\section{Yields and oxidised inventory of palladium from removal per cycle}

\subsection{Model and data}

A palladium surface is etched in cycles. An oxidation step first binds $N$ palladium atoms per area in a modified surface layer. Argon ions of fixed energy and angle of incidence then strike the surface with fluence $F$, the number of ions per area. The task is to infer three parameters from the palladium lost per cycle: the inventory $N$, the yield $Y_c$ of the modified surface and the yield $Y_m$ of the bare metal. Both yields count palladium atoms removed per incident ion; oxygen atoms are not counted.

The model rests on four premises.
\begin{enumerate}
\item Each oxidation step restores the same $N$, whatever the preceding ion step left behind.
\item No oxidation takes place during the ion step.
\item If $n$ modified palladium atoms per area remain, they cover the area fraction $n/N$, and the rest of the surface is bare metal.
\item Ions arrive uniformly over the area, and $Y_c$ and $Y_m$ stay constant during the step.
\end{enumerate}

Table~\ref{tab:pddata} lists values made for this exercise and rounded as data are. Each is the number of palladium atoms removed per area in one cycle. The errors of the entries are independent, with a common standard error $\sigma=0.03\ \mathrm{nm^{-2}}$ that includes the rounding. The fluence scale has a separate relative standard error of 3\%, common to all entries. The first three entries serve to determine the parameters, and the fourth is kept for a test.

\begin{table}[h]
\centering
\caption{Palladium removed per cycle; values made for the exercise.}
\label{tab:pddata}
\begin{tabular}{ccc}
\hline
Multiple $k$ & Fluence $kF_1$ ($\mathrm{nm^{-2}}$) & Removal $R_k$ ($\mathrm{nm^{-2}}$)\\
\hline
1 & 20 & 10.86\\
2 & 40 & 16.09\\
3 & 60 & 19.31\\
6 & 120 & 25.99\\
\hline
\end{tabular}
\end{table}

\subsection{Removal as a function of fluence}

A fraction $n/N$ of the ions strikes modified surface, and each of these ions removes $Y_c$ modified palladium atoms on average. Hence
\begin{equation}
\frac{dn}{dF}=-Y_c\frac{n}{N},\qquad n(0)=N,
\end{equation}
with the solution
\begin{equation}
n(F)=N e^{-F/F_0},\qquad F_0=\frac{N}{Y_c}.
\end{equation}
The remaining fraction $1-e^{-F/F_0}$ of the ions strikes bare metal. The total removal is therefore
\begin{align}
R(F)&=N\left(1-e^{-F/F_0}\right)+Y_m\int_0^F\left(1-e^{-F'/F_0}\right)dF' \nonumber\\
&=N\left(1-e^{-F/F_0}\right)+Y_m\left[F-F_0\left(1-e^{-F/F_0}\right)\right].
\label{eq:pdremoval}
\end{align}
Collecting the exponential terms gives
\begin{equation}
R(F)=Y_mF+a\left(1-e^{-F/F_0}\right),\qquad
a=N-Y_mF_0=N\left(1-\frac{Y_m}{Y_c}\right).
\label{eq:pdcompact}
\end{equation}
The slope of $R$ is $Y_c$ at $F=0$ and tends to $Y_m$ for $F\gg F_0$. The straight line approached at large fluence meets the axis $F=0$ at $a$. Reading this intercept as the inventory would make $N$ too small by the fraction $Y_m/Y_c$, because the metal is not bare from the start of the step.

\subsection{Inversion of three equally spaced values}

Define the dimensionless spacing $\lambda=F_1/F_0$, the factor $q=e^{-\lambda}$ and the bare-metal removal $b=Y_mF_1$. Equation~(\ref{eq:pdcompact}) at $F=kF_1$ becomes
\begin{equation}
R_k=kb+a\left(1-q^k\right).
\label{eq:pdrk}
\end{equation}
Two combinations of the data are free of the linear term:
\begin{align}
u&=2R_1-R_2=a(1-q)^2,\\
v&=2R_2-R_1-R_3=aq(1-q)^2.
\end{align}
For $a\neq0$, that is for $Y_m\neq Y_c$, their ratio gives $q$, and the other two quantities follow:
\begin{equation}
q=\frac{v}{u},\qquad a=\frac{u}{(1-q)^2},\qquad b=R_1-\frac{u}{1-q}.
\label{eq:pdinverse}
\end{equation}
The solution is thus unique within the model. With $\lambda=-\ln q$, the physical parameters are
\begin{equation}
F_0=\frac{F_1}{\lambda},\qquad
Y_m=\frac{b}{F_1},\qquad
N=a+\frac{b}{\lambda},\qquad
Y_c=\frac{N}{F_0}=\frac{\lambda a+b}{F_1}.
\label{eq:pdphysical}
\end{equation}

The data give $u=5.63\ \mathrm{nm^{-2}}$ and $v=2.01\ \mathrm{nm^{-2}}$. Hence $q=0.357$, $\lambda=1.03$, $a=13.6\ \mathrm{nm^{-2}}$ and $b=2.10\ \mathrm{nm^{-2}}$. Equation~(\ref{eq:pdphysical}) then yields
\begin{equation}
N=15.7\ \mathrm{nm^{-2}},\quad
Y_c=0.806,\quad
Y_m=0.105,\quad
F_0=19.4\ \mathrm{nm^{-2}}.
\end{equation}
The intercept $a$ lies below $N$ by 13\%.

\subsection{Propagation of the data errors}

Let $\delta R_k$ be small errors in the three removals. From $q=v/u$ one has $\delta q=(\delta v-q\,\delta u)/u$. Inserting $\delta u=2\delta R_1-\delta R_2$ and $\delta v=2\delta R_2-\delta R_1-\delta R_3$ gives
\begin{equation}
\delta q=\frac{-(1+2q)\,\delta R_1+(2+q)\,\delta R_2-\delta R_3}{u}.
\label{eq:pddq}
\end{equation}
Differentiating the expressions for $b$ and $a$ in Eq.~(\ref{eq:pdinverse}) and using this result,
\begin{align}
\delta b&=\frac{q(2+q)\,\delta R_1-(1+2q)\,\delta R_2+\delta R_3}{(1-q)^2},\\
\delta a&=\frac{-6q\,\delta R_1+3(1+q)\,\delta R_2-2\,\delta R_3}{(1-q)^3}.
\end{align}
Since $\delta\lambda=-\delta q/q$, Eq.~(\ref{eq:pdphysical}) leads to
\begin{align}
\delta N&=\delta a+\frac{\delta b}{\lambda}+\frac{b}{q\lambda^2}\,\delta q,\\
F_1\,\delta Y_c&=\lambda\,\delta a+\delta b-\frac{a}{q}\,\delta q,\\
F_1\,\delta Y_m&=\delta b.
\end{align}
The errors $\delta a$, $\delta b$ and $\delta q$ stem from the same three readings and are correlated. Their coefficients must therefore be added for each $\delta R_k$ before squaring. If the sum for a quantity $X$ is $\delta X=\sum_k c_k\,\delta R_k$, independent errors give, to first order,
\begin{equation}
\sigma_X=\sigma\sqrt{c_1^2+c_2^2+c_3^2}.
\end{equation}

\begin{table}[h]
\centering
\caption{Coefficients $c_k$ of the reading errors.}
\label{tab:pdcoef}
\begin{tabular}{cccc}
\hline
Quantity & $c_1$ & $c_2$ & $c_3$\\
\hline
$N$ & $-7.77$ & $13.62$ & $-6.16$\\
$F_1Y_c$ & $5.35$ & $-4.34$ & $1.44$\\
$F_1Y_m$ & $2.04$ & $-4.15$ & $2.42$\\
\hline
\end{tabular}
\end{table}

With the coefficients of Table~\ref{tab:pdcoef}, the reading errors contribute
\begin{equation}
\sigma_N=0.51\ \mathrm{nm^{-2}},\qquad
\sigma_{Y_c}=0.011,\qquad
\sigma_{Y_m}=0.008.
\end{equation}
Relative to the inferred values these are 3.2\%, 1.3\% and 7.4\%. The difference $N-a$ exceeds three times $\sigma_N$, so confusing the intercept with the inventory would cause an error larger than the statistical one.

\subsection{Error of the fluence scale}

Suppose that every true fluence is $(1+\varepsilon)$ times the recorded one. The quantities $q$, $a$ and $b$ follow from the removals alone and do not change. Neither does $\lambda$, so $N=a+b/\lambda$ is independent of $\varepsilon$. Both yields, however, contain $1/F_1$ and acquire the factor
\begin{equation}
\frac{1}{1+\varepsilon}\simeq1-\varepsilon.
\end{equation}
The ratio $Y_m/Y_c=0.130$ is unaffected. If $\varepsilon$ is independent of the reading errors and has standard deviation $\sigma_\varepsilon$, then for either yield $Y$
\begin{equation}
\left(\frac{\sigma_{Y,\mathrm{tot}}}{Y}\right)^2
=\left(\frac{\sigma_Y}{Y}\right)^2+\sigma_\varepsilon^2.
\end{equation}
The inferred parameters with their total standard errors are
\begin{align}
N&=(15.7\pm0.5)\ \mathrm{nm^{-2}},\\
Y_c&=0.806\pm0.026,\\
Y_m&=0.105\pm0.008.
\end{align}
For $Y_c$ the fluence scale contributes more than the readings; for $Y_m$ the order is reversed. Better removal data would therefore help the bare-metal yield more than the modified-surface yield.

\subsection{Test with the fourth value}

Equation~(\ref{eq:pdrk}) predicts the removal at $6F_1$ without further adjustment:
\begin{equation}
R_6^{\mathrm{pred}}=6b+a(1-q^6)=26.21\ \mathrm{nm^{-2}}.
\end{equation}
Its error follows from
\begin{equation}
\delta R_6^{\mathrm{pred}}=6\,\delta b+(1-q^6)\,\delta a-6aq^5\,\delta q.
\end{equation}
The coefficients are again summed for each reading. Adding the variance $\sigma^2$ of the fourth reading gives a standard error of $0.39\ \mathrm{nm^{-2}}$ for the difference between reading and prediction. The difference is $-0.22\ \mathrm{nm^{-2}}$, smaller in magnitude than one standard error. The fourth value is thus consistent with the model. A common factor in the fluences cancels from this test, since the prediction depends on their ratios.

The total removal bends over into the straight line $a+Y_mF$, which starts below the level $N$ at which the contribution of the modified layer saturates. The curves are calculated with the inferred values $N=15.7\ \mathrm{nm^{-2}}$, $Y_c=0.806$ and $Y_m=0.105$ held fixed, and the points are the four readings. The first three lie on the curve for the total removal by construction, whereas the fourth, slightly below it, tests the extrapolation.

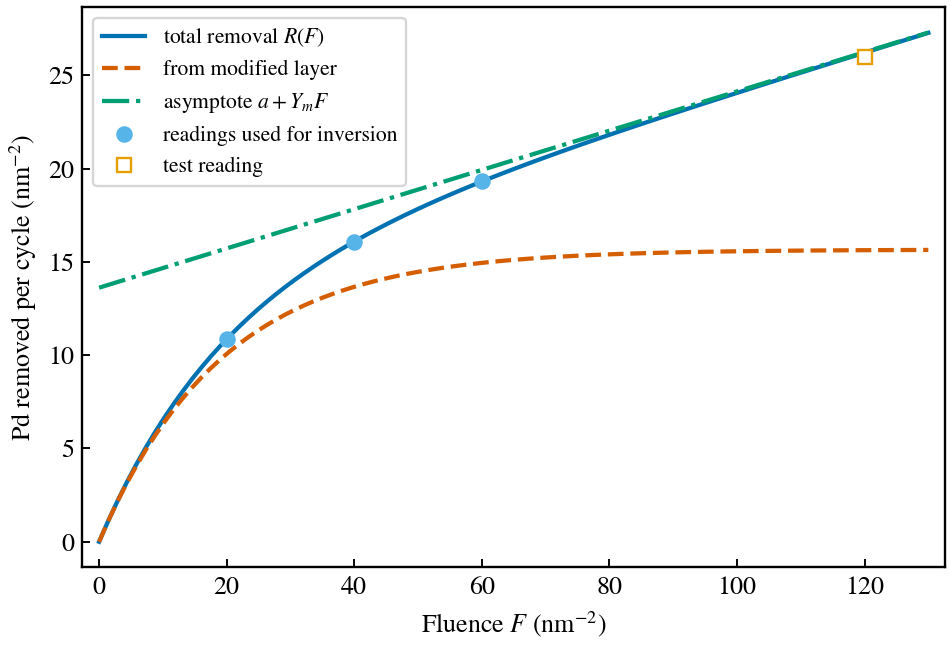

\subsection{Choice of spacing and share of sputtered metal}

The error formulas also show how to place the three fluences. From $\delta F_0/F_0=\delta q/(q\lambda)$ and Eq.~(\ref{eq:pddq}), the reading errors give
\begin{equation}
\frac{\sigma_{F_0}}{F_0}=\frac{\sigma}{|a|}\,g(\lambda),\qquad
g(\lambda)=\frac{\sqrt{6+8e^{-\lambda}+5e^{-2\lambda}}}{\lambda e^{-\lambda}(1-e^{-\lambda})^2}.
\end{equation}
For small $\lambda$, $g\simeq\sqrt{19}/\lambda^3$: closely spaced readings barely reveal the curvature. For large $\lambda$, $g\simeq\sqrt6\,e^{\lambda}/\lambda$: the exponential has decayed before the second reading. Minimising $g$ numerically on $1\le\lambda\le4$ gives $\lambda=1.87$. With the inferred $F_0$, this corresponds to a first fluence of $36\ \mathrm{nm^{-2}}$. At equal $\sigma$ and $a$, the factor $g$ falls from 20.3 for the present spacing to 13.1.

Finally, the parameters separate the two contributions to the removal. At $3F_1$ the share due to sputtering of exposed metal is
\begin{equation}
\frac{Y_m\left[3F_1-F_0(1-q^3)\right]}{R_3}=23\%.
\end{equation}
At the same fluence a fraction $q^3=4.6\%$ of the modified atoms remains. A longer ion step lowers this remainder, while each additional ion that strikes bare metal removes a further $Y_m$ palladium atoms on average.